\section*{Resistance bound for a perforated word-line plate}

\subsection*{1. Premises and conventions}

A word-line plate is a conducting sheet pierced by memory holes. The gate dielectric lines each hole, so no steady current enters it. The hole area is counted from the edge of the conductor, so it includes dielectric and channel.

\begin{itemize}
\item[(P1)] The conductor is ohmic, uniform and isotropic, with sheet resistance $R_s$. Thickness is uniform and hole walls are vertical. The current is steady and flows in the plane.
\item[(P2)] The pattern is periodic. The holes are disjoint, have smooth rims and cover the area fraction $f$, with $0<f<1$. The conductor between them is connected.
\item[(P3)] The effective sheet resistance is isotropic. This premise enters at the end of Section 4.
\end{itemize}

Let $\mathbf K$ be the sheet current density (current per unit width), set to zero inside the holes. Angle brackets denote the average over a whole unit cell, holes included. The mean current is $\mathbf J=\langle\mathbf K\rangle$.

In the conductor the potential is $V=-\mathbf E_0\cdot\mathbf r+v$ with $v$ periodic. The vector $\mathbf E_0$ is the macroscopic field, that is, the potential drop per length between equivalent points of the pattern. The equations are
\begin{equation}
R_s\mathbf K=\mathbf E_0-\nabla v,\qquad \nabla\cdot\mathbf K=0,\qquad \mathbf K\cdot\mathbf n=0\ \text{on the rims}.
\end{equation}
The effective sheet resistance $R^*$ is the tensor defined by $\mathbf E_0=R^*\mathbf J$.

\textbf{Claim.} Under (P1)--(P3),
\begin{equation}
R^*\ \ge\ R_s\,\frac{1+f}{1-f}.
\end{equation}

\subsection*{2. Dissipation gives the effective resistance}

Let $\mathbf k$ be any periodic current that is divergence-free in the conductor, has $\mathbf k\cdot\mathbf n=0$ on the rims and vanishes in the holes. Let $w$ be periodic. By the divergence theorem,
\begin{equation}
\langle\mathbf k\cdot\nabla w\rangle=\langle\nabla\cdot(w\mathbf k)\rangle=0 ,
\end{equation}
where the averages run over the conductor part of the cell. The rim terms vanish because $\mathbf k\cdot\mathbf n=0$, and opposite cell edges cancel by periodicity.

Take two solutions $a$ and $b$ with different macroscopic fields. Multiply $R_s\mathbf K^a=\mathbf E_0^a-\nabla v^a$ by $\mathbf K^b$ and average:
\begin{equation}
R_s\langle\mathbf K^a\cdot\mathbf K^b\rangle=\mathbf E_0^a\cdot\mathbf J^b .
\end{equation}
The left side is symmetric in $a$ and $b$, so $R^*$ is a symmetric tensor. For $a=b$,
\begin{equation}
R_s\langle|\mathbf K|^2\rangle=\mathbf J\cdot R^*\mathbf J .
\end{equation}

The tensor exists. If $\mathbf J=0$, then $\mathbf K=0$ by (4), so $V$ is constant on the connected conductor. Since $v$ is periodic, this forces $\mathbf E_0=0$. The linear map from $\mathbf E_0$ to $\mathbf J$ is therefore invertible.

\subsection*{3. Two experiments and their determinant}

Drive the plate once with mean current along $x$ and once along $y$. Divide each current by its mean magnitude:
\begin{equation}
\mathbf k_1=(p,q),\quad \langle\mathbf k_1\rangle=(1,0);\qquad
\mathbf k_2=(s,t),\quad \langle\mathbf k_2\rangle=(0,1).
\end{equation}
Adding (5) for the two experiments gives
\begin{equation}
\frac{R^*_{xx}+R^*_{yy}}{R_s}=\langle p^2+q^2+s^2+t^2\rangle .
\end{equation}

\textbf{The mean determinant is fixed.} No net current leaves a hole, so $\mathbf k_1$ has a single-valued stream function $\psi_1$ with
\begin{equation}
p=\partial_y\psi_1,\qquad q=-\partial_x\psi_1 .
\end{equation}
It is constant along each rim and is continued as that constant through the hole. Hence $\psi_1$ is continuous on the whole plane. Its gradient is periodic with mean $(-\langle q\rangle,\langle p\rangle)=(0,1)$, so $\psi_1=y+\varphi_1$ with $\varphi_1$ periodic. Then
\begin{equation}
pt-qs=\mathbf k_2\cdot\nabla\psi_1=t+\mathbf k_2\cdot\nabla\varphi_1 .
\end{equation}
The last term averages to zero by (3), and $\langle t\rangle=1$. Therefore
\begin{equation}
\langle pt-qs\rangle=1
\end{equation}
for every hole pattern that satisfies (P2).

\subsection*{4. The bound}

Define
\begin{equation}
\alpha=\tfrac12(p+t),\quad \beta=\tfrac12(q-s),\quad \gamma=\tfrac12(p-t),\quad \delta=\tfrac12(q+s).
\end{equation}
Direct expansion gives
\begin{align}
p^2+q^2+s^2+t^2&=2(\alpha^2+\beta^2+\gamma^2+\delta^2),\\
pt-qs&=\alpha^2+\beta^2-\gamma^2-\delta^2 .
\end{align}
Eliminate $\gamma^2+\delta^2$:
\begin{equation}
p^2+q^2+s^2+t^2=4(\alpha^2+\beta^2)-2(pt-qs).
\end{equation}
Average this, using (7) and (10):
\begin{equation}
\frac{R^*_{xx}+R^*_{yy}}{2R_s}=2\langle\alpha^2+\beta^2\rangle-1 .
\end{equation}

The function $\alpha$ has mean $1$ and vanishes in the holes. Let $\chi$ be $1$ in the conductor and $0$ in the holes. The Cauchy--Schwarz inequality gives
\begin{equation}
1=\langle\chi\alpha\rangle^2\le\langle\chi^2\rangle\langle\alpha^2\rangle=(1-f)\langle\alpha^2\rangle .
\end{equation}
Drop $\beta^2\ge0$ in (15) and insert (16):
\begin{equation}
\frac{R^*_{xx}+R^*_{yy}}{2}\ \ge\ R_s\left(\frac{2}{1-f}-1\right)=R_s\,\frac{1+f}{1-f}.
\end{equation}
With (P3) the left side is $R^*$, which proves (2). Without (P3), the bound holds for the mean of the two principal resistances.

\textbf{What the second experiment adds.} One experiment alone gives $\langle p^2+q^2\rangle\ge\langle p^2\rangle\ge1/(1-f)$, the resistance expected from the lost conductor area. The determinant identity raises this estimate by the factor $1+f$.

\textbf{Equality.} Equality in (17) requires $\beta=0$ and $\alpha=1/(1-f)$ throughout the conductor.

\subsection*{5. An upper estimate from trial currents}

Let $\mathbf k$ be a trial current as in Section 2 with the same mean $\mathbf J$ as the true current $\mathbf K$. Put $\mathbf k=\mathbf K+\mathbf d$, so $\langle\mathbf d\rangle=0$. The cross term is
\begin{equation}
R_s\langle\mathbf K\cdot\mathbf d\rangle=\mathbf E_0\cdot\langle\mathbf d\rangle-\langle\nabla v\cdot\mathbf d\rangle=0
\end{equation}
by (3). Hence
\begin{equation}
R_s\langle|\mathbf k|^2\rangle=\mathbf J\cdot R^*\mathbf J+R_s\langle|\mathbf d|^2\rangle\ \ge\ \mathbf J\cdot R^*\mathbf J .
\end{equation}
Every trial current thus bounds the effective resistance from above (Thomson's principle).

\textbf{Trial current.} Let each round hole of radius $r$ be the centre of a disc of radius $b>r$, with no two discs overlapping. Write $g=r^2/b^2$. Outside the discs take the uniform current $J\hat{\mathbf x}$. In each ring $r<\rho<b$, with polar coordinates about the hole centre, take the stream function
\begin{equation}
\psi=\frac{J}{1-g}\left(\rho-\frac{r^2}{\rho}\right)\sin\theta
\end{equation}
plus the constant $Jy_c$, where $y_c$ is the height of the centre. At $\rho=b$ the total equals $Jy$, the stream function of the uniform current. At $\rho=r$ it is constant. The current is therefore divergence-free across $\rho=b$ and tangential at the rim. The total stream function minus $Jy$ is continuous and periodic, so the mean current is $J\hat{\mathbf x}$.

The components in the ring are
\begin{align}
k_\rho&=\frac1\rho\,\partial_\theta\psi=\frac{J}{1-g}\left(1-\frac{r^2}{\rho^2}\right)\cos\theta,\\
k_\theta&=-\partial_\rho\psi=-\frac{J}{1-g}\left(1+\frac{r^2}{\rho^2}\right)\sin\theta .
\end{align}
The angular integrals of $\cos^2\theta$ and $\sin^2\theta$ are both $\pi$, so
\begin{align}
\int_{\rm ring}|\mathbf k|^2\,dA
&=\frac{2\pi J^2}{(1-g)^2}\int_r^b\left(1+\frac{r^4}{\rho^4}\right)\rho\,d\rho\\
&=\frac{\pi J^2}{(1-g)^2}\left(b^2-\frac{r^4}{b^2}\right)
=\pi b^2J^2\,\frac{1+g}{1-g}.
\end{align}

Let the discs cover the fraction $\phi$ of the plane, with the same $g$ in each, so that $f=\phi g$. The region outside the discs contributes $(1-\phi)J^2$ to $\langle|\mathbf k|^2\rangle$. For mean current along $x$,
\begin{equation}
\frac{R^*_{xx}}{R_s}\le1-\phi+\phi\,\frac{1+g}{1-g}=1+\frac{2f}{1-f/\phi}.
\end{equation}
Turning the trial current gives the same estimate for every direction.

\textbf{The bound cannot be improved.} By the Vitali covering theorem, finitely many disjoint discs of unequal size can cover a fraction $\phi$ of the cell as close to $1$ as desired. Give each disc a central hole with $g=f/\phi$. As $\phi\to1$, the right side of (25) tends to $1+2f/(1-f)=(1+f)/(1-f)$. Both principal resistances lie below this estimate, while their mean lies above the bound (17). Both therefore tend to $R_s(1+f)/(1-f)$.

\subsection*{6. Hexagonal lattice of round holes}

Let the pitch be $P$ and the hole diameter $d=2r<P$.

\textbf{Isotropy.} For a unit vector at angle $\theta$, the quadratic form of the symmetric tensor $R^*$ is $A+B\cos(2\theta-\theta_0)$. The lattice is unchanged by a turn of $60^\circ$, which shifts $2\theta$ by $120^\circ$. The form is unchanged for all $\theta$ if and only if $B=0$. Premise (P3) therefore holds.

\textbf{Bracket.} Discs with $b=P/2$ touch without overlapping. The area per hole is $\sqrt3P^2/2$, so
\begin{equation}
\phi=\frac{\pi}{2\sqrt3},\qquad g=\frac{d^2}{P^2},\qquad f=\frac{\pi}{2\sqrt3}\,\frac{d^2}{P^2}.
\end{equation}
Together, (2) and (25) give
\begin{equation}
\frac{1+f}{1-f}\ \le\ \frac{R^*}{R_s}\ \le\ 1+\frac{2f}{1-f/\phi}.
\end{equation}
Subtract the left side from the right side and divide by the left side. The relative excess of $R^*$ over its bound is then at most
\begin{equation}
\varepsilon(f)=\frac{2f^2\,(1/\phi-1)}{(1+f)(1-f/\phi)} .
\end{equation}
Here $1/\phi-1=$ 0.103. Both $f^2/(1+f)$ and $1/(1-f/\phi)$ increase with $f$, so a tolerance found at one hole fraction covers all smaller ones. For small $f$ the estimate vanishes as $f^2$. In this sense the lattice nearly attains the bound when its holes are well apart.

The bracket (27) is plotted against the hole fraction for the hexagonal lattice, with $\phi=\pi/(2\sqrt3)$ held fixed, together with the value $1/(1-f)$ expected from the lost area alone. The two sides of the bracket nearly coincide at small $f$ and separate as the holes grow. The lost-area value falls increasingly short of both.

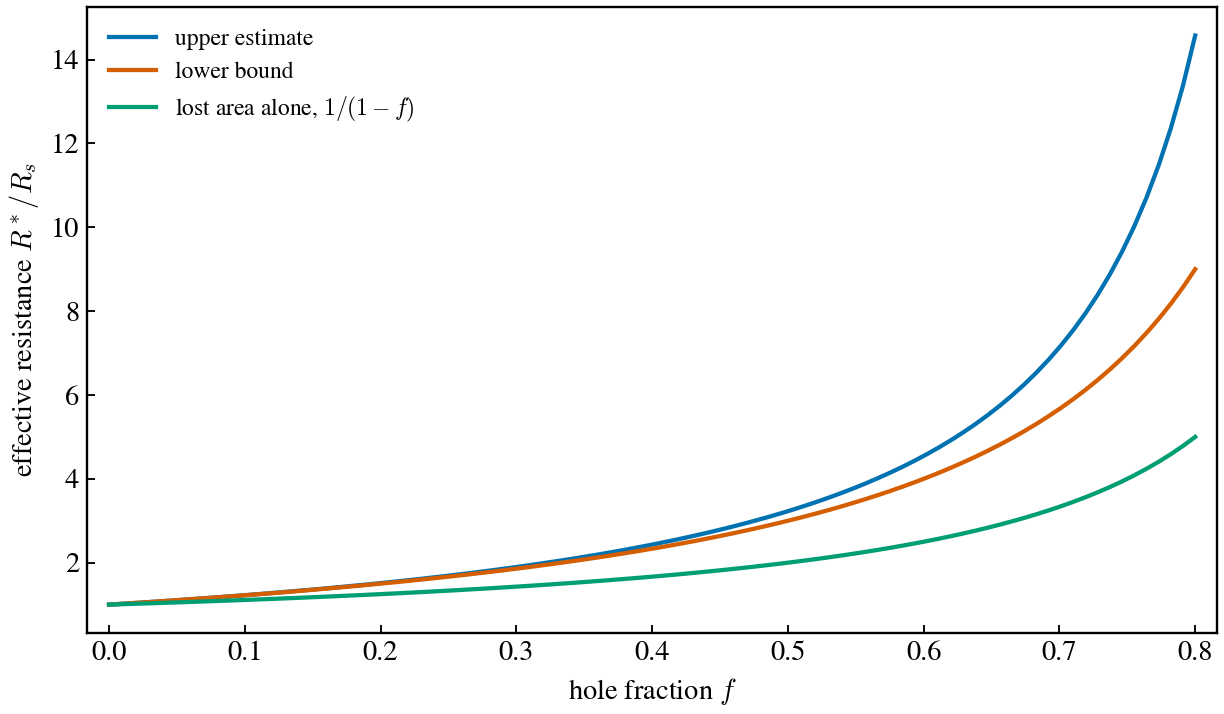

\textbf{Contact.} At $d=P$ each piece of conductor is enclosed by three rims. Over such a piece, $\int K_x\,dA=\int\nabla\cdot(x\mathbf K)\,dA=0$, and likewise for $K_y$. No mean current can flow, whereas the bound has the finite value $R_s(1+\phi)/(1-\phi)$. Near attainment is lost at contact.

\textbf{Pitch for a resistance ceiling.} Require $R^*\le mR_s$ with $m>1$. The lower bound in (27) then demands $f\le(m-1)/(m+1)$. The upper estimate guarantees the ceiling if $2f\le(m-1)(1-f/\phi)$. With $f=\phi d^2/P^2$ these become
\begin{align}
\text{necessary:}\quad P&\ge d\,\sqrt{\phi+\frac{2\phi}{m-1}},\\
\text{sufficient:}\quad P&\ge d\,\sqrt{1+\frac{2\phi}{m-1}} .
\end{align}

\subsection*{7. Numerical illustration: doped polysilicon plate, gate-first array}

Take a model plate with an assumed sheet resistance of 250 $\Omega$ before perforation. Round holes of diameter 100 nm stand on a hexagonal lattice of pitch 150 nm. The results belong to this model.

\begin{enumerate}
\item \emph{Hole fraction.} Equation (26) gives $f=$ 0.403.
\item \emph{Bound.} The factor $(1+f)/(1-f)$ is 2.35, so $R^*\ge$ 588 $\Omega$. The lost area alone would suggest $R_s/(1-f)=$ 419 $\Omega$.
\item \emph{Upper estimate.} Equation (27) gives $R^*\le$ 613 $\Omega$. The lattice lies at most 4.3\,\% above the bound.
\item \emph{Word-line stretch.} Let nearest neighbours lie along the current direction $x$. The rectangular period is then $P$ by $\sqrt3P$. Consider 1000 periods in length and 4 in width within the periodic plate, so $L=$ 150 $\mu$m and $W=$ 1.04 $\mu$m. The drop between equivalent points is $E_0L$ and the current is $JW$, so the resistance is $R^*L/W$. It lies between 84.8 k$\Omega$ and 88.4 k$\Omega$.
\item \emph{Pitch for a ceiling.} Let $R^*$ be allowed at most 2 times $R_s$ at the same hole diameter. By (29) the pitch must be at least 164.9 nm, and by (30) a pitch of 167.7 nm suffices. The pitch chosen above is too small for this ceiling.
\end{enumerate}